MELTING PLATEAU OF A SOURCE METAL ON A HEATED DIE

Task. A shorted power MOSFET dissipates a constant power per area P at its top surface. Find how long the source metal stays at its melting point before it is fully molten.

PREMISES AND CONVENTIONS

(a) The die fills the half-space z ≥ 0. Its thermal conductivity k and its heat capacity per volume C are constant. Heat flows along z.
(b) At t = 0 the die is at the uniform temperature T₀. The symbol θ(z,t) is the temperature rise above T₀, and θs(t) = θ(0,t) is the surface rise.
(c) From t = 0 on, the power P per area is released at the plane z = 0, between metal and die.
(d) The metal has thickness d. It is in perfect thermal contact with the die, has a uniform temperature and loses no heat at its top. Its sensible heat is set to zero.
(e) The metal melts at one temperature Tm, so the melting rise is θm = Tm − T₀ > 0. Melting takes the latent heat L per volume of solid metal. The metal stays in place.

The flux q(t) is the heat per area and time that enters the die at z = 0. The latent energy stored per area is E(t). By (d) and (e), the metal is at Tm as long as 0 < E < L d.

STEP 1. FLUX AND SURFACE TEMPERATURE OF THE DIE

The heat equation in the die is

C ∂θ/∂t = k ∂²θ/∂z², with θ(z,0) = 0.

Let a bar denote the Laplace transform in time, with variable p > 0. Then

p C θ̄ = k d²θ̄/dz².

The solution that stays bounded for z → ∞ is

θ̄(z,p) = θ̄s(p) exp(−z √(pC/k)).

The flux into the die is q = −k ∂θ/∂z at z = 0, hence

q̄ = k √(pC/k) θ̄s = b √p θ̄s, with b = √(kC).   (1)

STEP 2. TIME AT WHICH MELTING STARTS

Before melting, the metal takes up no heat, so q = P and q̄ = P/p. Equation (1) gives

θ̄s = P/(b p^(3/2)).

The function 2√(t/π) has the transform p^(−3/2). Therefore

θs(t) = (2P/b) √(t/π).   (2)

This rises steadily and reaches θm at the time tm given by

tm = π k C θm²/(4P²).   (3)

STEP 3. FLUX INTO THE DIE DURING THE PLATEAU

For t > tm, and until the metal is fully molten, the surface stays at θm. The complete surface history is then

θs(u) = (2P/b) √(u/π) for 0 ≤ u ≤ tm,
θs(u) = θm for tm ≤ u ≤ t.

It is continuous and starts from zero, so p θ̄s is the transform of its derivative θs′. Write (1) as

q̄ = b p^(−1/2) (p θ̄s).

Since p^(−1/2) is the transform of 1/√(πt), the convolution theorem gives

q(t) = (b/√π) ∫₀ᵗ θs′(u)/√(t−u) du.   (4)

The derivative is θs′(u) = P/(b√(πu)) for u < tm and zero for u > tm. Hence

q(t) = (P/π) ∫ du/√(u(t−u)), with u from 0 to tm.

Substitute u = t sin²φ. Then du = 2t sinφ cosφ dφ and √(u(t−u)) = t sinφ cosφ, so the integrand becomes 2 dφ. The upper limit is φ = arcsin√(tm/t). The result is

q(t) = (2P/π) arcsin√(tm/t), t ≥ tm.   (5)

At t = tm the arcsine is π/2 and q = P, so the flux is continuous when melting starts. For t > tm the arcsine is below π/2 and q < P. The difference P − q is positive and melts metal.

STEP 4. STORED LATENT ENERGY

Energy conservation at z = 0 reads dE/dt = P − q(t), with E(tm) = 0. Thus

E(t) = P(t − tm) − (2P/π) J,
J = ∫ arcsin√(tm/s) ds, with s from tm to t.   (6)

For the integration by parts, the derivative needed is

d/ds arcsin√(tm/s) = −√tm/(2s√(s−tm)).

Hence

J = [s arcsin√(tm/s)] + (√tm/2) ∫ ds/√(s−tm),

where the bracket and the integral run from tm to t. The integral converges at s = tm and equals 2√(t−tm). The bracket equals t arcsin√(tm/t) − πtm/2. Together,

J = t arcsin√(tm/t) + √(tm(t−tm)) − πtm/2.

Multiplied by −2P/π, the last term gives +P tm, which cancels −P tm in (6). What remains is

E(t) = P { t − (2/π)[ t arcsin√(tm/t) + √(tm(t−tm)) ] }.   (7)

STEP 5. CHECK BY THE HEAT STORED IN THE DIE

The heat per area in the die, Q(t), is the time integral of q, so Q̄ = q̄/p = b p^(−1/2) θ̄s. This gives a second route, which uses the surface temperature itself:

Q(t) = (b/√π) ∫₀ᵗ θs(u)/√(t−u) du.

Insert the history of Step 3, with θm = (2P/b)√(tm/π):

Q(t) = (2P/π) { ∫ √u/√(t−u) du + √tm ∫ du/√(t−u) }.

The first integral runs from 0 to tm and equals t arcsin√(tm/t) − √(tm(t−tm)). The second runs from tm to t and equals 2√(t−tm). Their combination is

Q(t) = (2P/π)[ t arcsin√(tm/t) + √(tm(t−tm)) ].

The supplied energy is P t, and P t − Q(t) is again (7).

STEP 6. CONDITION FOR FULL MELTING

The metal is fully molten at the time tf at which E(tf) = L d. With x = t/tm, define

F(x) = x − (2/π)[ x arcsin(1/√x) + √(x−1) ],
Λ = L d/(P tm) = 4 P L d/(π k C θm²).

The condition becomes

F(xf) = Λ, tf = xf tm.   (8)

There is one solution for each Λ > 0. Indeed F(1) = 0, and by (5) the slope is F′(x) = 1 − (2/π) arcsin(1/√x), which is positive for x > 1 and tends to 1 for large x. So F rises steadily from zero without bound. The plateau lasts tf − tm = (xf − 1) tm.

STEP 7. TEMPERATURE AT THE BACK OF THE DIE

Up to tf the surface rise never exceeds θm. By the maximum principle for bounded solutions of the heat equation, θ(z,t) is then no larger than the solution whose surface is held at θm from t = 0 on:

θ(z,t) ≤ θm erfc( z/(2√(kt/C)) ), t ≤ tf.   (9)

For a die of thickness D whose back is held at T₀, the right side at z = D and t = tf bounds the amount by which the half-space solution misses that back condition.

NUMERICAL ILLUSTRATION

Consider a model of a shorted SiC MOSFET with 4 µm of aluminium source metal, initially at 300 K. The power and all thermal parameters are assumed, so the results are those of the model:

P = 5 × 10⁵ W/cm²
k = 150 W/(m K)
C = 3.5 × 10⁶ J/(m³ K)
Tm = 930 K
L = 10⁹ J/m³
D = 150 µm

Start of melting. The melting rise is θm = 630 K, and (3) gives tm = 6.55 µs. The energy supplied by then is P tm = 3.27 J/cm².

Latent heat. Melting the whole layer takes L d = 0.400 J/cm², so Λ = 0.122.

End of melting. The root of (8) is xf = 1.460. Hence tf = 9.56 µs, and the plateau lasts 3.01 µs.

Both the heating time tm and the plateau tf − tm shorten as the power rises, but the plateau shortens more slowly and is the longer of the two above about 1.49 × 10⁶ W/cm². The two durations are plotted against P for 4 µm of metal, with T₀ and the thermal parameters held at the values above; the vertical line marks the power of this illustration.

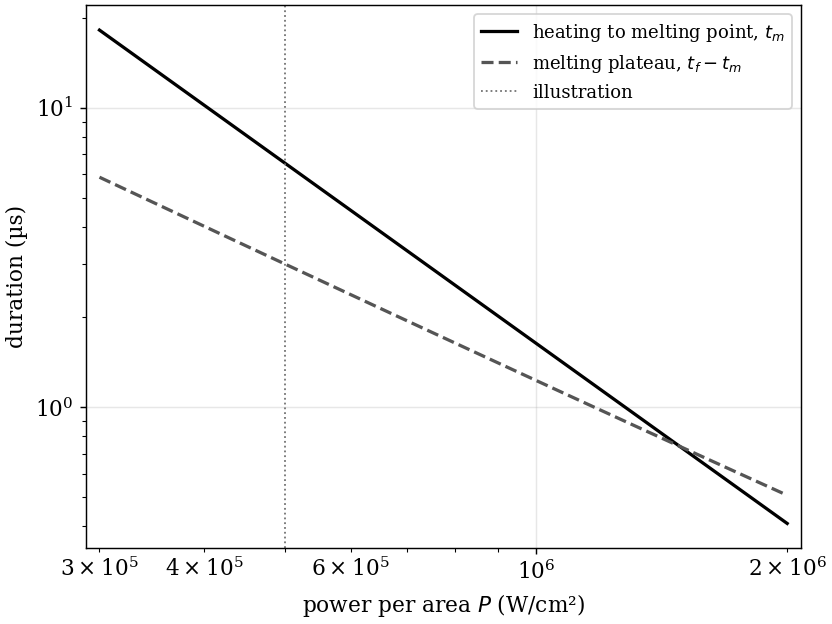

Energy balance. By tf the supplied energy is P tf = 4.78 J/cm². Of this, 8.37 percent is latent heat in the metal and the rest is in the die. By (5), the die still takes up 62.1 percent of the power just before melting ends.

Back of the die. The bound (9) at z = D and t = tf is 1.0 × 10⁻⁴ K.

Answer: the model source metal starts to melt at 6.55 µs and is fully molten at 9.56 µs after the short begins.